## Square-root growth of an in-phase step meander at fixed wavelength

### Problem

A model of a vicinal Pt(111) surface grows by step flow at 400 K. The mean step direction is $y$, and $z$ points toward the lower terraces, which is the direction of step advance. All steps have the same shape. Their displacement from the uniformly advancing mean position is $z(y,t)$.

The given data are:

| Quantity | Value |
|---|---|
| deposition rate $\Omega F$ | 0.5 monolayers per second |
| step spacing $L$ along $z$ | 20 nm |
| meander wavelength $W$ | 1200 nm |
| growth time $t$ | 7200 s |

Here $F$ is the number of atoms deposited per area and time, and $\Omega$ is the area per surface site. The wavelength $W$ is the one that the small-amplitude instability amplifies fastest, and it stays fixed. The model has an assumed extra barrier to descent $\Delta E$ = 0.4 eV and an assumed hop length $s_0$ = 0.3 nm.

1. Find the fraction of adatoms that descend a step.
2. Derive the flank profile and its growth law, including the rounding of the extrema by step stiffness.
3. Compute the meander amplitude at time $t$, and the time at which it has doubled.

**Premises.** Adatoms neither desorb nor nucleate islands. Diffusion is isotropic and quasi-static, with coefficient $D$. The step stiffness is constant, attachment from the lower terrace is fast, and there is no diffusion along the step edge. The steps are locally straight on the scale of a terrace width.

### Solution

#### Descent over the step

Let $\xi$ be the distance from the ascending step across a terrace of perpendicular width $\ell$. The adatom density $c$ equals $c_s$ at $\xi=0$. For hops of length $s_0$, with equal prefactors on the terrace and at the edge, the descending edge obeys

$$-D\,\frac{dc}{d\xi}=\frac{D}{\ell_E}(c-c_s),\qquad \ell_E=s_0\,e^{\Delta E/k_BT}.$$

The solution of $D\,d^2c/d\xi^2=-F$ is $c=c_s+(F/D)(\alpha\xi-\xi^2/2)$. The edge condition gives

$$\alpha=\frac{\ell+\ell^2/(2\ell_E)}{1+\ell/\ell_E}.$$

The ascending step receives $F\alpha$ of the total $F\ell$, so the descending fraction is

$$f=1-\frac{\alpha}{\ell}=\frac{\ell}{2(\ell+\ell_E)}.$$

This increases with $\ell$, and its largest value belongs to $\ell=L$. With $\ell_E$ = 3.29 × 10⁴ nm, the fraction is $f$ = 3.04 × 10⁻⁴. The limit $f\to0$ is therefore used below: each terrace feeds its ascending step, and $\alpha=\ell$.

#### Evolution equation

Write $m=\partial z/\partial y$; the subscripts $y$, $z$ and $t$ denote derivatives. A step of slope $m$ has the perpendicular terrace width $\ell=L/\sqrt{1+m^2}$. In the one-sided limit,

$$c=c_s+\frac FD\left(\ell\xi-\frac{\xi^2}{2}\right).$$

At fixed $y$, let $\zeta$ run along $z$ from the ascending step to the next one. Then $\xi=\zeta/\sqrt{1+m^2}$, and at a fixed position along $z$ one has $\partial\xi/\partial y=-m/\sqrt{1+m^2}$. For uniform $c_s$, the current in the $y$ direction, summed over the terrace section, is

$$J_F=-D\int_0^L\frac{\partial c}{\partial y}\,d\zeta
=Dm\,[c(\ell)-c_s]=\frac{FL^2}{2}\,\frac{m}{1+m^2}.$$

It points toward the protruding parts of the step and thus amplifies them.

Stiffness makes $c_s$ depend on the step curvature. The linearised Gibbs–Thomson law is

$$c_s=c_0(1+\Gamma\kappa),\qquad \kappa=-\frac{z_{yy}}{(1+m^2)^{3/2}},\qquad \Gamma=\frac{\Omega\tilde\gamma}{k_BT},$$

with stiffness $\tilde\gamma$ and $\kappa>0$ at a protrusion. A gradient of $c_s$ along the step drives a tangential current. Both the projection of this current on $y$ and the conversion of arc length to $y$ contribute a factor $1/\sqrt{1+m^2}$, so

$$J_\Gamma=-\frac{DLc_0\Gamma}{1+m^2}\,\kappa_y.$$

With $J=J_F+J_\Gamma$, atom conservation gives the step velocity at fixed $y$ as $\Omega(FL-\partial J/\partial y)$. Subtraction of the mean velocity $\Omega FL$ leaves

$$z_t=-\frac{\partial}{\partial y}\left[\frac{A\,m-B\,\kappa_y}{1+m^2}\right],\qquad
A=\frac{\Omega FL^2}{2},\qquad B=\Omega DLc_0\Gamma .$$

For small slopes, a perturbation of wavenumber $k$ grows at the rate $Ak^2-Bk^4$. The maximum lies at $k^2=A/(2B)$. With $h=\sqrt{2B/A}$, the fastest-growing wavelength is therefore $W=2\pi h$.

#### Flanks at large slope

Take the rising flank centred at $y=0$. For $m\gg1$, and with the stiffness term dropped,

$$z_t=-A\,\frac{\partial}{\partial y}\left(\frac1{z_y}\right).$$

Exchange the roles of $y$ and $z$. With $z_y=1/y_z$, $z_t=-y_t/y_z$ and $\partial_y=(1/y_z)\partial_z$, this becomes the linear diffusion equation

$$y_t=A\,y_{zz}.$$

Let the flank occupy $|y|<a$, and let its upper end be at height $z_0(t)$. The similarity solution with $y(z_0,t)=a$ is

$$y=a\,\frac{\operatorname{erf}\!\big(z/2\sqrt{At}\big)}{\operatorname{erf}\lambda},\qquad z_0=2\lambda\sqrt{At},$$

or, solved for the displacement,

$$\boxed{\,z=2\sqrt{At}\;\operatorname{erfinv}\!\left(\frac{y}{a}\operatorname{erf}\lambda\right),\qquad |y|<a\,}$$

The constants $a$ and $\lambda$ follow from the rounded extrema.

On this flank $y_z\propto t^{-1/2}$ at fixed $z/\sqrt{At}$. The stiffness part of the flux is $-B\,y_z y_{zzz}$, and its ratio to the part $A\,y_z$ falls as $t^{-3/2}$. This justifies dropping it at long times.

#### Caps rounded by stiffness

Let the cap at the maximum occupy $a<y<W/4$ on its rising side, with half-width $b=W/4-a$. Define $q=1/\sqrt{1+m^2}$. Differentiation gives $dq/dz=\kappa$.

The flux needed to raise the cap is $b\,\dot z_0\propto t^{-1/2}$, which vanishes at long times. To leading order the bracket in the evolution equation then vanishes inside the cap, so $Am=B\kappa_y=Bm\,\kappa_z$. At the foot of the cap, $q$ and $\kappa$ match the flank values, which tend to zero. Two integrations give

$$\kappa=\frac AB(z-z_0),\qquad q=\frac{(z-z_0)^2}{h^2}.$$

The maximum has $q=1$, so the cap height is $h$. Since $dy/dz=1/m=q/\sqrt{1-q^2}$, the half-width is

$$b=h\int_0^1\frac{u^2\,du}{\sqrt{1-u^4}}
=h\,\frac{\sqrt\pi\,\Gamma_{\rm E}(3/4)}{\Gamma_{\rm E}(1/4)},$$

where $\Gamma_{\rm E}$ is Euler's gamma function. Both $h$ and $b$ are independent of time. The minimum has the same cap, inverted.

By symmetry, no flux crosses the maximum. The flux $A/z_y=A\,y_z$ that leaves the flank at its upper end must therefore lift the half-cap:

$$A\,y_z\big|_{z_0}=b\,\dot z_0 .$$

Insertion of the similarity solution gives

$$\frac{a\,e^{-\lambda^2}}{\sqrt\pi\,\operatorname{erf}\lambda}\sqrt{\frac At}
=b\lambda\sqrt{\frac At}
\quad\Longrightarrow\quad
\sqrt\pi\,\lambda\,e^{\lambda^2}\operatorname{erf}\lambda=\frac ab .$$

The left side rises monotonically from zero to infinity, so there is one positive root $\lambda$. It is constant in time, and the amplitude grows as $t^{1/2}$ while $W$ stays fixed. The growth requires no coarsening.

For vanishing stiffness at fixed $W$, $b\to0$, $a\to W/4$ and $\operatorname{erf}\lambda\to1$. The flank then becomes

$$z=2\sqrt{At}\,\operatorname{erfinv}(4y/W),\qquad |y|<W/4.$$

In this limit $\lambda\to\infty$, so the ends of the flank diverge. A nonzero stiffness makes the amplitude finite.

#### Numbers

The destabilising coefficient is

$A$ = ½ × (0.5 s⁻¹) × (20 nm)² = 100 nm²/s.

The cap dimensions follow from the wavelength:

- $h=W/(2\pi)$ = 191 nm
- $b$ = 0.599 × 191 nm = 114 nm
- $a=W/4-b$ = 186 nm

The corresponding stiffness coefficient is $B=Ah^2/2$ = 1.82 × 10⁶ nm⁴/s.

The ratio $a/b$ = 1.62 gives the root $\lambda$ = 0.744. The length that sets the growth is

$\sqrt{At}$ = [(100 nm²/s) × (7200 s)]$^{1/2}$ = 849 nm.

The amplitude, to leading order at long times, is

$z_0=2\lambda\sqrt{At}$ = 2 × 0.744 × 849 nm = **1260 nm**.

The distance from minimum to maximum is $2z_0$ = 2530 nm at the same order. At $y=a/2$ = 92.8 nm, the flank displacement is 551 nm.

Since $z_0\propto t^{1/2}$, the amplitude has doubled when the total growth time is $4t$ = 28800 s.

The plot below shows the rising flank, without its caps, at three growth times for $W$ = 1200 nm, $L$ = 20 nm and $\Omega F$ = 0.5 s⁻¹. The flank keeps its width $2a$ and steepens, and its displacement at every $y\neq0$ doubles between 7200 s and 28800 s.

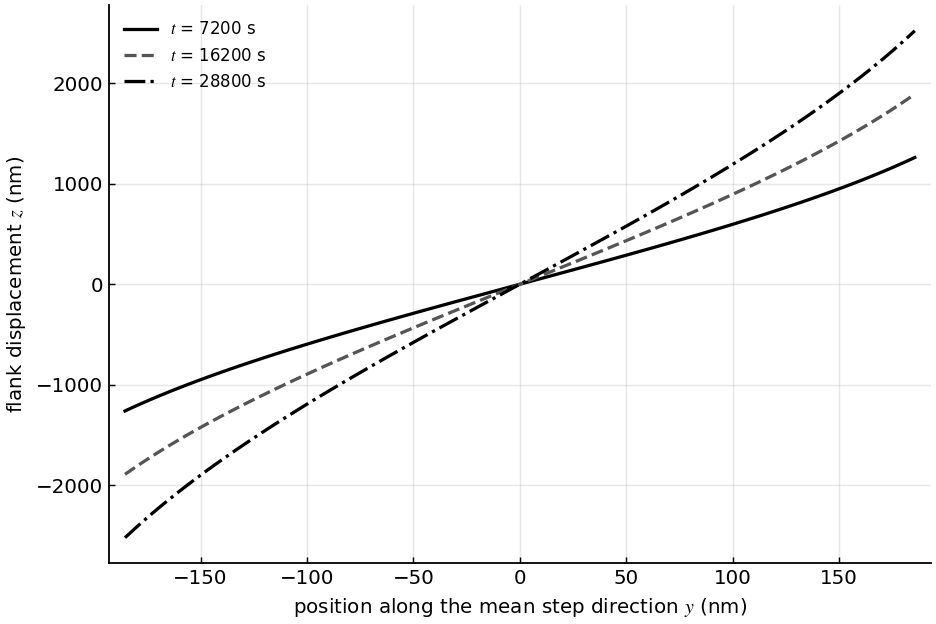

#### Consistency of the approximations

The flank slope is smallest at $y=0$, where

$$z_y(0,t)=\frac{\sqrt{\pi At}\,\operatorname{erf}\lambda}{a}.$$

Its value is 5.73. Replacing $m/(1+m^2)$ by $1/m$ raises the flux by the relative amount $1/m^2$, which is at most 3.04 % on the flank. The cap height omitted from the leading-order amplitude is 15.1 % of $z_0$.

The smallest radius of curvature is $h/2$ = 95.5 nm, at the extrema, and it exceeds four times $L$. The slope is largest at the ends of the flank, where it equals $e^{\lambda^2}z_y(0,t)$. The perpendicular terrace width there is 2.00 nm, more than five assumed hop lengths.

**Answer.** In this model the descending fraction is 3.04 × 10⁻⁴. The meander amplitude after 7200 s is 1260 nm, and it doubles by 28800 s at unchanged wavelength.